**Premises.** I model a neutral Sb donor in Ge as one electron of charge $-e$ and isotropic mass $m^*$, bound to a fixed charge $+e$ in a host of static dielectric constant $\varepsilon_h$. The scales are

$$a^*=\frac{4\pi\varepsilon_0\varepsilon_h\hbar^2}{m^*e^2},\qquad Ry^*=\frac{e^2}{8\pi\varepsilon_0\varepsilon_h a^*}.$$

A static field $F$ along $z$ adds $+eFz$. The 1s state has no central-cell term. I want the smallest basis that gives the $F^2$ coefficient of the 1s level exactly.

**Two functions for 1s.** I take the ground state $\varphi_0\propto e^{-r/a^*}$ and one odd partner,

$$u=z\left(1+\frac{r}{2a^*}\right)\varphi_0 .$$

Parity makes them orthogonal. Applying the field-free Hamiltonian $H_0$ gives

$$(H_0+Ry^*)\,u=2Ry^*\,z\,\varphi_0 .\qquad (1)$$

The integrals I need are

$$\langle u|u\rangle=s\,a^{*2},\quad s=\tfrac{43}{8},\qquad \langle\varphi_0|z|u\rangle=\tfrac94a^{*2}.$$

After normalising $u$, the gap $\Delta$ and the coupling $T$ are

$$\Delta=\frac{9}{2s}Ry^*,\qquad T=\frac{9}{4\sqrt s}\,eFa^* .$$

Parity removes the diagonal elements of $z$, so the $2\times2$ matrix has the lower root

$$E_-=-Ry^*+\frac{\Delta}{2}-\sqrt{\frac{\Delta^2}{4}+T^2}.$$

Its leading shift is $-T^2/\Delta$. The norm $s$ cancels:

$$\delta E_{1s}=-\frac98\frac{(eFa^*)^2}{Ry^*}.\qquad (2)$$

**Comparison with the full Coulomb problem.** By (1), $\psi_1=-(eF/2Ry^*)\,u$ solves the first-order equation $(H_0+Ry^*)\psi_1=-eFz\varphi_0$. The second-order energy $eF\langle\varphi_0|z|\psi_1\rangle$ therefore equals (2), with all bound and continuum p states included. The agreement I claim is for the $F^2$ coefficient.

As a check on the partner, I replace $u$ by $z\varphi_0$. The gap becomes $Ry^*$, the coupling $eFa^*$, and the coefficient drops from 9/8 to 1. The factor $1+r/2a^*$ supplies the missing eighth.

Setting $\delta E=-\frac12\alpha F^2$ gives

$$\alpha=\frac94\frac{e^2a^{*2}}{Ry^*}=4\pi\varepsilon_0\varepsilon_h\cdot\frac92a^{*3},$$

so the polarisability volume in the host medium is $\frac92a^{*3}$.

**Two functions for n = 2.** The field conserves the angular momentum about $z$, so within this shell it couples 2s to 2p$_0$ alone, with $|\langle 2s|z|2p_0\rangle|=3a^*$. I let the central cell separate the 2s and 2p energies by $D$ without changing the functions. Measured from the midpoint of the two energies,

$$E_\pm=\pm\sqrt{(D/2)^2+(3eFa^*)^2}.$$

For $D=0$ this is the linear splitting $\pm3eFa^*$. For $3eFa^*\ll D/2$ each level moves outward by $9(eFa^*)^2/D$, so the central cell turns the linear effect into a quadratic one. The 2p$_{\pm1}$ states stay at the 2p energy.

**Numbers.** I use $\varepsilon_h=$ 16.2 (Ge at 300 K, Ioffe Institute compilation) and an assumed mass of 0.2 free-electron masses. The model donor then has $a^*=$ 4.29 nm and $Ry^*=$ 10.4 meV.

- 1s at 1000 V/cm: the $2\times2$ root gives a downward shift of 0.01989 meV and formula (2) gives 0.01993 meV. The difference comes from the higher powers of $F$ in the two-function root.
- n = 2 at 100 V/cm: $3eFa^*=$ 0.129 meV. With an assumed $D=$ 0.2 meV the levels lie at ± 0.163 meV from the midpoint.

The upper n = 2 level first follows the quadratic shift, then bends away from it and approaches the linear result for $D=0$. The curves show its energy from the midpoint against $F$ for the model donor, with $D$ held at 0.2 meV except in the linear result; the lower level is the mirror image. The vertical line at 77.8 V/cm marks $3eFa^*=D/2$, where the two regimes meet.

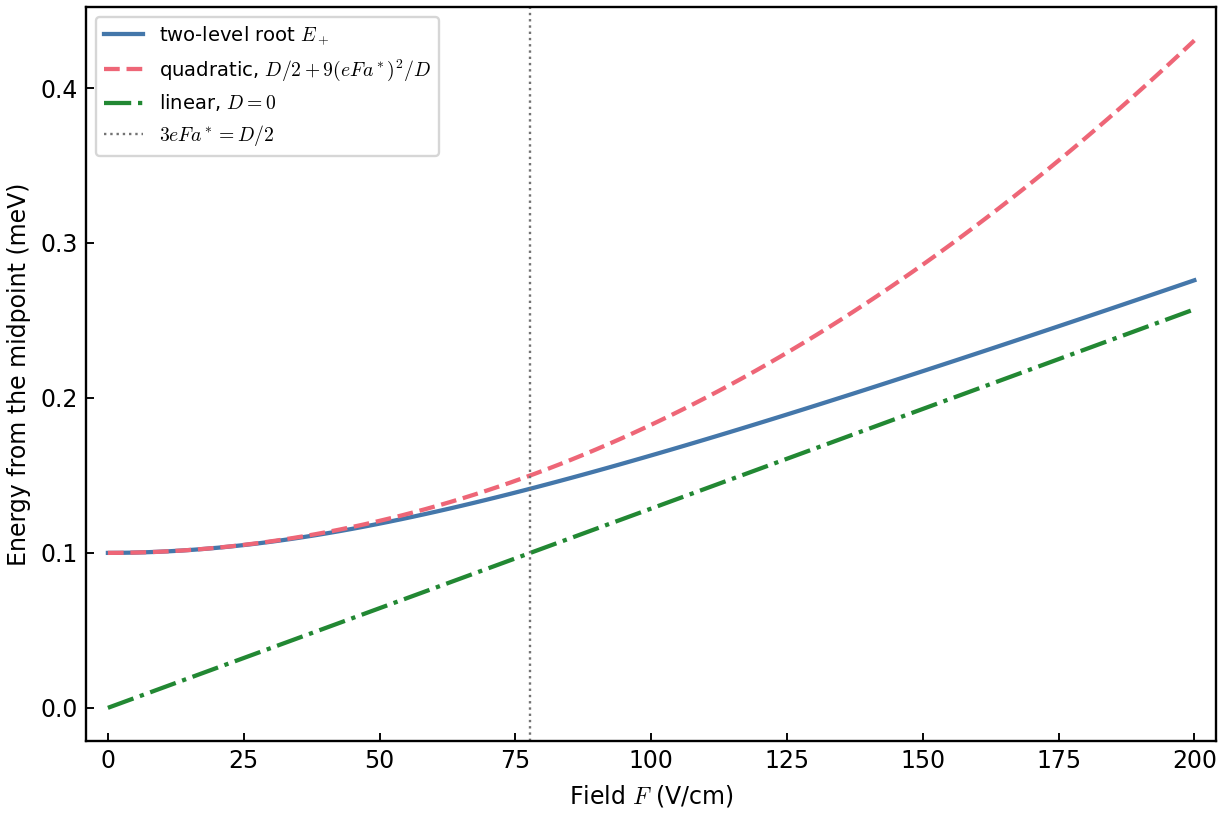

**Doping.** I now put $n$ such donors per volume into the host, all neutral and in the 1s state, with $a^*$ held fixed. I treat them as point dipoles and assume the Lorentz local field. With $P$ the donor polarisation and $E$ the macroscopic field,

$$P=n\alpha\left(E+\frac{P}{3\varepsilon_0\varepsilon_h}\right).$$

Solving for $P$ and using $\varepsilon=\varepsilon_h+P/(\varepsilon_0E)$,

$$\varepsilon=\varepsilon_h\frac{1+2x}{1-x},\qquad x=\frac{n\alpha}{3\varepsilon_0\varepsilon_h}=6\pi na^{*3}.$$

| $n$ (cm⁻³) | $x$ | $\varepsilon$ |
|---|---|---|
| 10¹⁶ | 0.0148 | 16.9 |
| 10¹⁷ | 0.148 | 24.7 |
| 3 × 10¹⁷ | 0.445 | 55.2 |

The dielectric constant diverges at $x=1$, the Herzfeld limit:

$$n_H^{1/3}a^*=(6\pi)^{-1/3}.$$

The right-hand side is 0.38, whatever the mass and host constant. For the model donor it means $n_H=$ 6.74 × 10¹⁷ cm⁻³. The factor 9/2 from the two-function problem fixes this limit: a polarisability volume of $4a^{*3}$, which the poorer partner $z\varphi_0$ gives, would move it to 0.39.